Multiphoton resonance and chirped ladder climbing in a Morse oscillator

The steps of a Morse vibrational ladder shrink with height, so a laser whose frequency falls with time can drive them one after another. We derive where the resonances lie, what fraction of the molecules climbs to level n, and when the climb becomes classical.

1. Premises and conventions

Frequencies are angular; a wavenumber is converted by multiplying by 2πc. A prime denotes a time derivative.

P1. A bond of reduced mass m and extension x moves in the Morse potential V = D[1 − exp(−βx)]². It points along the field and starts in the ground level v = 0. Rotation, collisions and relaxation are left out.

P2. The field is F cos φ(t), with instantaneous frequency ω = φ′. Its amplitude F is constant while resonances are crossed.

P3. The dipole moment is linear in x, and its matrix elements are given their harmonic-oscillator values, μ₀₁√(v+1) between levels v and v+1. The Rabi frequency of that step is

Ωᵥ = W√(v+1), with W = μ₀₁F/ħ.

P4. Rabi frequencies and detunings are small compared with ω, and terms oscillating at 2ω are dropped (rotating-wave approximation).

2. Levels and resonances

Put λ = √(2mD)/(ħβ) and z = 2λ exp(−βx), and write the energy as E = D − ħ²β²s²/(2m) with s > 0. The substitution ψ = z^s exp(−z/2) f(z) turns the Schrödinger equation into Kummer's equation,

z d²f/dz² + (2s + 1 − z) df/dz + (λ − s − ½) f = 0.

A normalisable ψ needs a polynomial f, so λ − s − ½ must be a non-negative integer v. Inserting s = λ − v − ½ into E gives

Eᵥ/ħ = ωₑ(v + ½) − χ(v + ½)²,   (1)

where ωₑ = β√(2D/m) and χ = ħβ²/(2m) is the anharmonicity constant ωₑxₑ. The levels are bound for v + ½ < λ = ωₑ/(2χ). Subtracting neighbouring levels gives the step frequencies

(Eᵥ₊₁ − Eᵥ)/ħ = ωₑ − 2(v+1)χ.   (2)

Each step lies 2χ below the previous one; we call 2χ the anharmonic shift. From (1), Eₙ − E₀ = nħ[ωₑ − (n+1)χ]. Equating this to the energy nħω of n equal photons gives the n-photon resonance from v = 0:

ω = ωₑ − (n+1)χ.   (3)

3. The driven ladder

Expand the state as Σ cᵥ exp(−ivφ − iE₀t/ħ)|v⟩, with the signs of the states |v⟩ chosen to make the couplings positive. Writing cos φ as two exponentials and applying P4 gives

i cᵥ′ = εᵥcᵥ + ½Ωᵥ₋₁cᵥ₋₁ + ½Ωᵥcᵥ₊₁,
εᵥ = v[ωₑ − (v+1)χ − ω].   (4)

At the resonance (3), ε₀ = εₙ = 0 and level k is detuned by εₖ = χk(n−k). For Ωᵥ ≪ 2χ, nth-order perturbation theory links levels 0 and n. The size of the link is the product of the n couplings, (W/2)ⁿ√(n!), divided by the product of the intermediate detunings, χⁿ⁻¹[(n−1)!]². Twice this ratio is the n-photon Rabi frequency:

Rₙ = Wⁿ√(n!) / ((2χ)ⁿ⁻¹[(n−1)!]²).   (5)

For n ≥ 2, the second-order shift of level 0 is −W²/[4χ(n−1)]. The two neighbours of level n shift it by [W²/(4χ)][1 − n/(n−1)], which is the same amount, so the resonance stays at (3) to this order. 

4. The down-chirp

Now let the frequency fall at a constant rate a > 0, passing the first step at t = 0:

ω = ωₑ − 2χ − a t, so that εᵥ = a t v − χv(v−1).

Setting εₖ = εᵥ shows that levels k and v cross at t = (k + v − 1)χ/a. In particular, the step v → v+1 is resonant at

tᵥ = vΔt, with Δt = 2χ/a.   (6)

A climbing molecule occupies level v between tᵥ₋₁ and tᵥ. Crossings with k < v−1 come before this interval and those with k > v+1 come after it, so the climb meets single-photon crossings alone.

5. One passage

Keep the two levels of one step, with lower amplitude A, upper amplitude B and Rabi frequency Ω. Measuring t from their crossing and removing a common phase reduces (4) to

i A′ = ½ΩB,   i B′ = ½ΩA + a t B.

Eliminating B gives

A″ + i a t A′ + aγA = 0, with γ = Ω²/(4a).

At large |t| the two solutions behave as t^(iγ) and t^(−1−iγ) exp(−i a t²/2). The first describes a molecule in the lower level. The second dies away along the real axis and describes a molecule in the upper level. We start with the first at t → −∞.

To reach t → +∞, follow a large semicircle t = r exp(iη) in the complex plane, with η running from −π to 0. On the first half of this path the second form is exponentially large, so a solution that lacks it stays free of it. On the second half it is exponentially small and cannot alter the coefficient of the first form. Since |t^(iγ)| = exp(−γη), the magnitude of A falls by exp(−πγ) along the path. The probability of staying behind is therefore exp(−2πγ), and that of climbing is the Landau–Zener result

p = 1 − exp[−πΩ²/(2a)].   (7)

The form t^(iγ) applies once A″ is small beside aγA, that is, for a t² ≫ √(1 + γ²). The passage therefore lasts a time of the order of the larger of 1/√a and Ω/a.

6. The yield in level n

The first n passages are separate if each is much shorter than Δt. With (6) this requires

√a ≪ 2χ and W√n ≪ 2χ.   (8)

Define g = πW²/(2a). By P3, the exponent in (7) for step v is (v+1)g.

A molecule left behind in level 0 next meets level 2, at t = Δt/2. There the Rabi frequency is R₂ and the detuning sweeps at the rate 2a, so the exponent is πR₂²/(4a) = g[W/(2χ)]². Under (8) this is a small fraction of g, and we add the premise that multiphoton passages are dropped. A single route then leads to level n, and the probabilities multiply:

Yₙ = ∏ (v = 0 to n−1) (1 − exp[−π(v+1)W²/(2a)]).   (9)

Yₙ is the probability of reaching level n. It is the final population of that level if the field is switched on before t₀ and off between tₙ₋₁ and tₙ. The switching must take place away from the crossings and slowly compared with 1/χ, so that by the adiabatic theorem it transfers no population. If the sweep continues, level n keeps Yₙ − Yₙ₊₁ = Yₙ exp[−(n+1)g].

The total loss is at most the sum of the losses exp[−(v+1)g]. Summing this geometric series gives 1 − Yₙ < 1/(exp g − 1), so a large g secures a high yield for any n allowed by (8).

7. Classical autoresonance

When Ωᵥ exceeds 2χ, the passages overlap and (8) is violated. To treat this case, introduce the lowering operator b, with [b, b†] = 1. The chirped equations (4) follow from

H/ħ = a t b†b − χ b†b†bb + ½W(b + b†),

whose Heisenberg equation is

i b′ = a t b − 2χ b†bb + ½W.

The classical approximation replaces b by the number √J exp(iθ), where J is the excitation in quanta and θ is the phase relative to the drive. Dividing by exp(iθ) and separating imaginary and real parts gives

J′ = −W√J sin θ,
θ′ = −a t + 2χJ − [W/(2√J)] cos θ.   (10)

Suppose that J is large compared with its excursion δJ about a t/(2χ). We then drop the last term and treat Ω = W√J as constant during one oscillation of θ. Differentiating the second equation and inserting the first gives

θ″ = −a − 2χΩ sin θ.   (11)

This is motion in the tilted potential aθ − 2χΩ cos θ, which has minima if

a < 2χW√J.   (12)

For an orbit caught in a minimum, θ stays bounded and θ′ averages to zero. By (10), J then follows a t/(2χ): the oscillator gains one quantum per Δt and keeps its own frequency matched to the drive. This phase locking is autoresonance.

To see when the classical description applies, count the states in the locked region. For a ≪ 2χΩ, the energy integral of (11) puts its boundary at θ′² = 4χΩ(1 + cos θ). In terms of J this is

J − a t/(2χ) = ±δJ cos(θ/2), with δJ = 2√[Ω/(2χ)].

The term dropped from (10) is at most δJ/(8J) times the peak of θ′, consistent with δJ ≪ J. The boundary encloses an area 8δJ in the (θ, J) plane. The Bohr–Sommerfeld rule assigns an area 2π to each state, so the region holds

N = (8/π)√[Ω/(2χ)]   (13)

states. For a ≪ 2χΩ and δJ ≪ J, a Rabi frequency well above the anharmonic shift thus puts many states in the locked region and makes the motion there classical. That motion is autoresonant if the orbit is caught in a minimum.

8. Numerical illustration

Take a model of the HF stretch with the assumed values ωₑ/(2πc) = 4138 cm⁻¹, χ/(2πc) = 90 cm⁻¹ and μ₀₁ = 0.1 debye. All results below belong to this model.

Drive it with W/(2πc) = 20 cm⁻¹ and a down-chirp of 90 cm⁻¹ per ps, so that a = 17.0 rad/ps². The field amplitude is F = ħW/μ₀₁ = 1.19 × 10⁷ V/cm, and the intensity in vacuum, ½cF² times the vacuum permittivity, is 1.88 × 10¹¹ W/cm². The steps are met at intervals Δt = 2 ps, and g = 1.32.

To stop in level 4, sweep from t = −Δt/2 to 7Δt/2, that is, from 4048 to 3328 cm⁻¹ in 8 ps. The ratios in (8) are √a/(2χ) = 0.12 and W√4/(2χ) = 0.22, both below one quarter. Equations (2), (3), (7) and (9) give the following values, with wavenumbers in cm⁻¹.

n | step n−1 → n | n-photon resonance | p for the step | Yₙ
1 | 3958 | 3958 | 0.732 | 0.732
2 | 3778 | 3868 | 0.928 | 0.679
3 | 3598 | 3778 | 0.981 | 0.666
4 | 3418 | 3688 | 0.995 | 0.662

The first step has the weakest coupling and causes most of the loss.

The coupling W is varied in the plot of the yields (9) for levels 1 to 4, with the down-chirp held at 90 cm⁻¹ per ps and the table's value W/(2πc) = 20 cm⁻¹ marked. At weak coupling every step leaves molecules behind and the yield falls steeply with n; at stronger coupling the upper steps become almost certain, so the curves merge and rise towards one with Y₁ = 1 − exp(−g). Towards the right-hand edge the second condition in (8) is less well met, and (9) is only a guide.

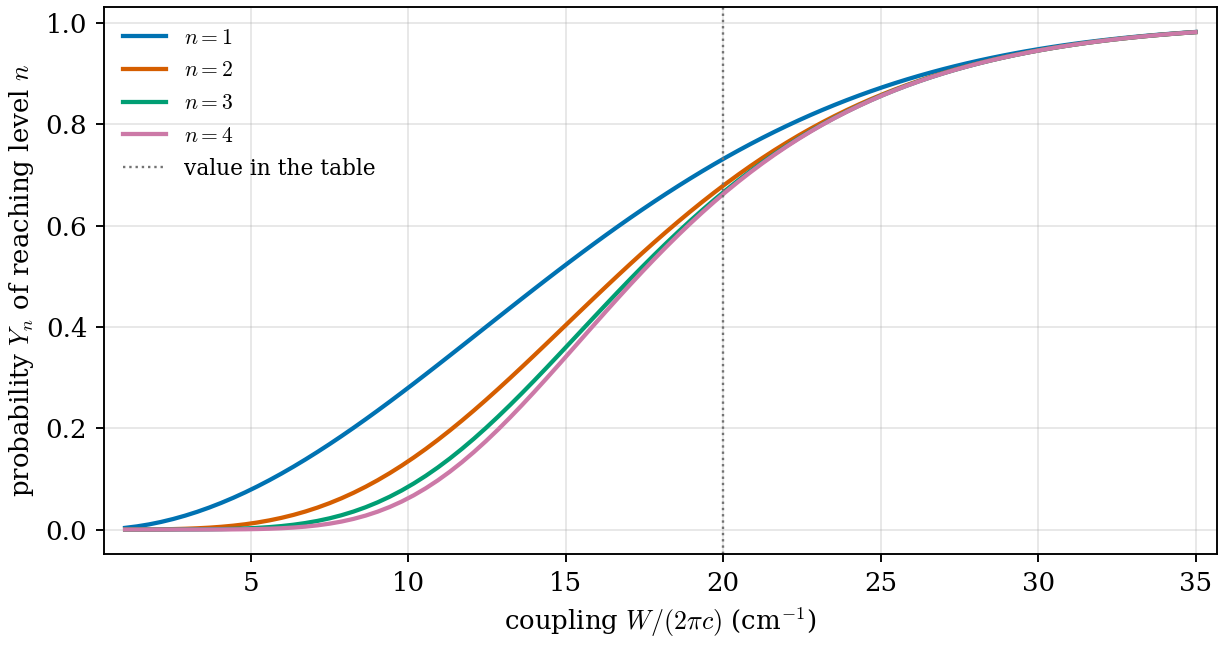

As a check that keeps the multiphoton passages, propagate (4) for levels 0 to 5 in 48 equal time steps, holding ω at its mid-step value. Slow switching is represented by starting in the eigenstate of (4) that connects to v = 0 and projecting at the end on the one that connects to v = 4. The result is 0.65, against 0.66 from (9); the two agree to within a tenth.

At the same field and a fixed wavenumber of 3688 cm⁻¹, equation (5) gives a four-photon transfer time π/R₄ = 4500 ps, more than a hundred times the length of the sweep. Raising W to the anharmonic shift 2χ, where even the first passages overlap, would take 81 times the intensity, or 1.5 × 10¹³ W/cm².